# Reading two couplings from a recombination step

**Lecturer:** Take a model of HCO⁺ in a process plasma: a linear, closed-shell ion with its stretches and rotation frozen. Its bending quantum has an assumed energy $\hbar\omega$ = 100 meV. Slow electrons hit the ion in its vibrational ground state and recombine through Rydberg states. These cross sections are made for the exercise and rounded as data are:

| Electron energy $E$ (meV) | Averaged cross section $\langle\sigma\rangle$ (Å$^2$) |
|---|---|
| 50 | 15.4 |
| 150 | 0.100 |

Each has an independent relative standard uncertainty of 4%. Each is averaged over the Rydberg resonances and over the ion's orientation. Find the two vibronic couplings.

**Student:** Which two?

**Lecturer:** The electron is a $p$ wave with projection $\Lambda=+1,0,-1$ on the axis. Let $q,\phi$ be the polar coordinates of the bend, dimensionless, with ground-state density $e^{-q^2}/\pi$. In that order of $\Lambda$, the quantum-defect matrix is

$$M=\mu_0+\begin{pmatrix}0&\delta q e^{-i\phi}&\gamma q^2e^{-2i\phi}\\ \delta q e^{i\phi}&0&\delta q e^{-i\phi}\\ \gamma q^2e^{2i\phi}&\delta q e^{i\phi}&0\end{pmatrix}.$$

Here $\delta$ is the linear $\sigma$–$\pi$ coupling and $\gamma$ the quadratic Renner–Teller coupling within the $\pi$ pair. A common $\mu_0$ is a premise of the model. The scattering matrix at fixed nuclei is $S(q,\phi)=e^{2\pi iM}$.

**Student:** That matrix knows nothing about resonances. Why should it give a resonant cross section?

**Lecturer:** Because closed channels send the electron back. Let $a$ be the amplitudes entering the core region and $b=Sa$ those leaving it. In a closed channel with effective quantum number $\nu$, the wave returns as $a_c=\rho e^{2\pi i\nu}b_c$, where $1-\rho^2=\lambda$ is the probability of predissociation per orbit. Eliminating $a_c$ gives

$$S^{\rm phys}=S_{oo}-S_{oc}\left[S_{cc}-\rho^{-1}e^{-2\pi i\nu}\right]^{-1}S_{co}.$$

Without loss, $\rho=1$.

**Student:** And the average?

**Lecturer:** Take one open and one closed channel, with $|S_{co}|^2=p$. Expand in powers of $e^{2\pi i\nu}$. Over a unit interval of $\nu$ the cross terms vanish, and the squares form a geometric series:

$$\langle|S^{\rm phys}|^2\rangle=1-p+\frac{p^2\rho^2}{1-\rho^2(1-p)}.$$

The missing flux is the recombination probability,

$$\langle P\rangle=\frac{p\lambda}{p+\lambda-p\lambda}\;\to\;p\qquad(p\ll\lambda).$$

So when predissociation beats autoionisation, capture decides the result and $\lambda$ drops out. I take the same limit for several closed channels, with their phases averaged independently. Then

$$\langle\sigma\rangle=\frac{\pi}{k^2}\sum_{\Lambda,\Lambda'}\sum_{v'\,\rm closed}|\langle v'\Lambda'|S|0\Lambda\rangle|^2\equiv\frac{\pi}{k^2}Y,\qquad k^2=\frac{2m_eE}{\hbar^2}.$$

The label $v'$ includes the vibrational angular momentum.

**Student:** For one mode I know $|\langle1|S|0\rangle|^2=2\pi^2(d\mu/dx)^2$. Can't I just insert $\delta$?

**Lecturer:** Your formula is the leading order for a linear quantum defect, from $\langle1|x|0\rangle=1/\sqrt2$. Here $qe^{\pm i\phi}=x\pm iy$ excites two Cartesian modes. Each contributes $2\pi^2\delta^2$, so one transition has probability $4\pi^2\delta^2$. Four transitions change $\Lambda$ by one unit: $\sigma$ to either $\pi$, and either $\pi$ to $\sigma$. The one-quantum strength is therefore

$$G_1=16\pi^2\delta^2.$$

**Student:** Then the second reading is easy. One quantum is open at that energy, so what remains is two-quantum capture by $\gamma$. I get $16\pi^2\gamma^2=Y_2$ and $\gamma$ = 0.00282.

**Lecturer:** You have left out two linear steps in succession. Count $\gamma$ and $\delta^2$ as the same order and expand the exponential. With the angular phases set aside, the part proportional to $q^2$ is

$$q^2\left(2\pi i\gamma B-2\pi^2\delta^2A^2\right),\quad B=\begin{pmatrix}0&0&1\\0&0&0\\1&0&0\end{pmatrix},\quad A^2=\begin{pmatrix}1&0&1\\0&2&0\\1&0&1\end{pmatrix}.$$

**Student:** The two corner terms could interfere. Then the sign of $\gamma$ would matter.

**Lecturer:** One is imaginary and the other real, so their squares add. Now the vibrational factors:

- For $\Lambda$ changing by two, $q^2e^{\pm2i\phi}$ acting on the ground state has squared norm $\langle q^4\rangle=2$. The two transitions give $2\cdot2\,(4\pi^2\gamma^2+4\pi^4\delta^4)$.
- For unchanged $\Lambda$, remove the ground-state component of $q^2$. The squared norm left is $\langle q^4\rangle-\langle q^2\rangle^2=1$. The three transitions give $4\pi^4\delta^4(1+4+1)$.

Together,

$$G_2=16\pi^2\gamma^2+40\pi^4\delta^4=16\pi^2\gamma^2+\frac{5}{32}G_1^2.$$

**Student:** So below the first threshold $Y_1=G_1+G_2$, and between the first and second $Y_2=G_2$?

**Lecturer:** Yes, to leading order in each strength. When the one-quantum channel opens at $E=\hbar\omega$, its term leaves the sum and $Y$ drops by $G_1$. Inverting,

$$\delta=\frac{\sqrt{Y_1-Y_2}}{4\pi},\qquad \gamma=\frac{\sqrt D}{4\pi},\qquad D=Y_2-\frac{5}{32}(Y_1-Y_2)^2.$$

The data fix magnitudes, so I take positive roots.

**Student:** From $Y=k^2\langle\sigma\rangle/\pi$ I find $Y_1$ = 0.0643 and $Y_2$ = 0.00125. That gives $\delta$ = 0.0200 and $\gamma$ = 0.00200. My shortcut was too large by a factor of 1.41.

The averaged cross section $\langle\sigma\rangle$ is plotted here against $E$ from the leading-order strengths, with $\hbar\omega$ = 100 meV and $\delta$ = 0.0200 held fixed, once with $\gamma$ = 0.00200 and once with $\gamma=0$. Both curves drop where the one-quantum channel opens, and only above that step do they visibly separate. There the two linear steps alone supply 50% of the cross section, and $\gamma$ has to account for the rest.

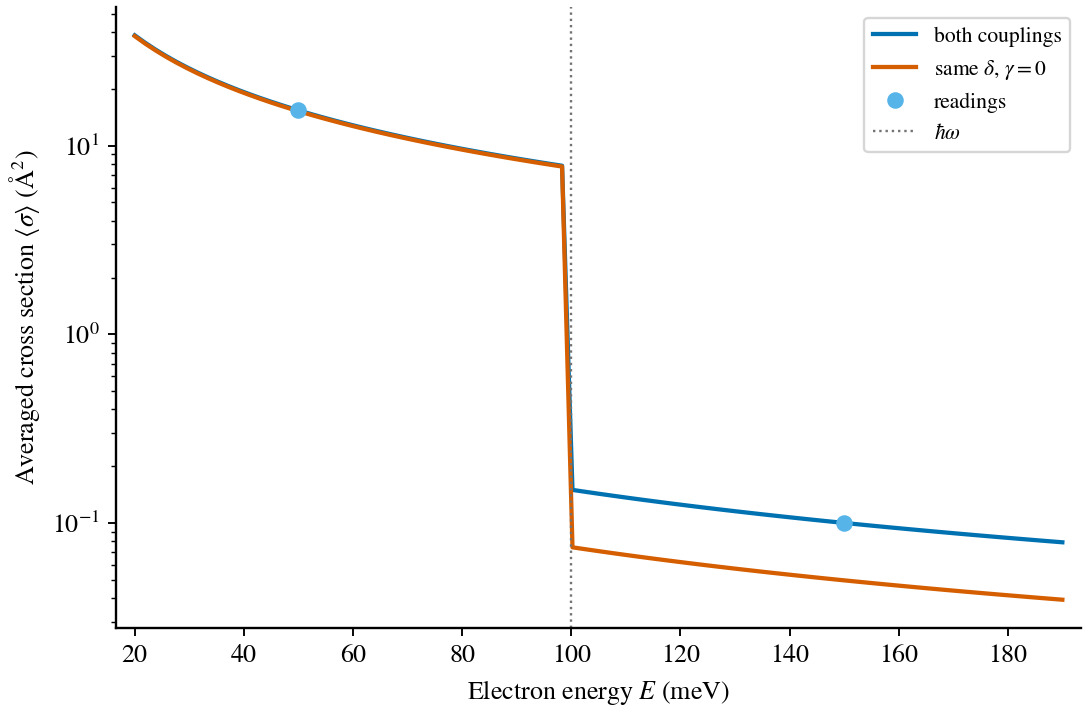

**Lecturer:** Now carry the errors through.

**Student:** Isn't it 4% on each cross section, hence half that on each coupling?

**Lecturer:** Differentiate before you decide. With $G_1=Y_1-Y_2$ and $b=5G_1/16$,

$$d\delta=\frac{dY_1-dY_2}{32\pi^2\delta},\qquad d\gamma=\frac{(1+b)\,dY_2-b\,dY_1}{32\pi^2\gamma}.$$

Let $u_1,u_2$ be the standard uncertainties of $Y_1,Y_2$. To first order, independent errors give

$$u_\delta=\frac{\sqrt{u_1^2+u_2^2}}{32\pi^2\delta},\qquad u_\gamma=\frac{\sqrt{(1+b)^2u_2^2+b^2u_1^2}}{32\pi^2\gamma}.$$

**Student:** So $u_\delta$ = 4.1 × 10⁻⁴, or 2.0% of $\delta$, and $u_\gamma$ = 1.1 × 10⁻⁴, or 5.7% of $\gamma$. The second is worse because $D$ is a difference.

**Lecturer:** And the two errors are linked. A high $Y_1$ raises $\delta$, which enlarges the two-step part and leaves less for $\gamma$. The correlation coefficient is

$$r=-\frac{b\,u_1^2+(1+b)\,u_2^2}{\sqrt{u_1^2+u_2^2}\,\sqrt{(1+b)^2u_2^2+b^2u_1^2}},$$

which is −0.72 here.

**Student:** You truncated an exponential, though. How do I know that this doesn't spoil the answer?

**Lecturer:** Test it by a closed loop. Put your $\delta$ and $\gamma$ into the full $e^{2\pi iM}$. Since $S$ is unitary, the sum over all excited levels is

$$Y_1^{\rm full}=3-\sum_\Lambda|\langle0\Lambda|S|0\Lambda\rangle|^2.$$

Subtract the four full one-quantum probabilities to get $Y_2^{\rm full}$. Numerical integration gives 0.0630 and 0.00124. Send these through the inversion formulas, and they return $\delta$ = 0.0198 and $\gamma$ = 0.00202.

**Student:** Both shifts are smaller than the standard uncertainties from the data.

**Lecturer:** So the model's answer is $\delta$ = 0.0200 ± 4.1 × 10⁻⁴ and $|\gamma|$ = 0.00200 ± 1.1 × 10⁻⁴, where the uncertainties are those carried over from the data.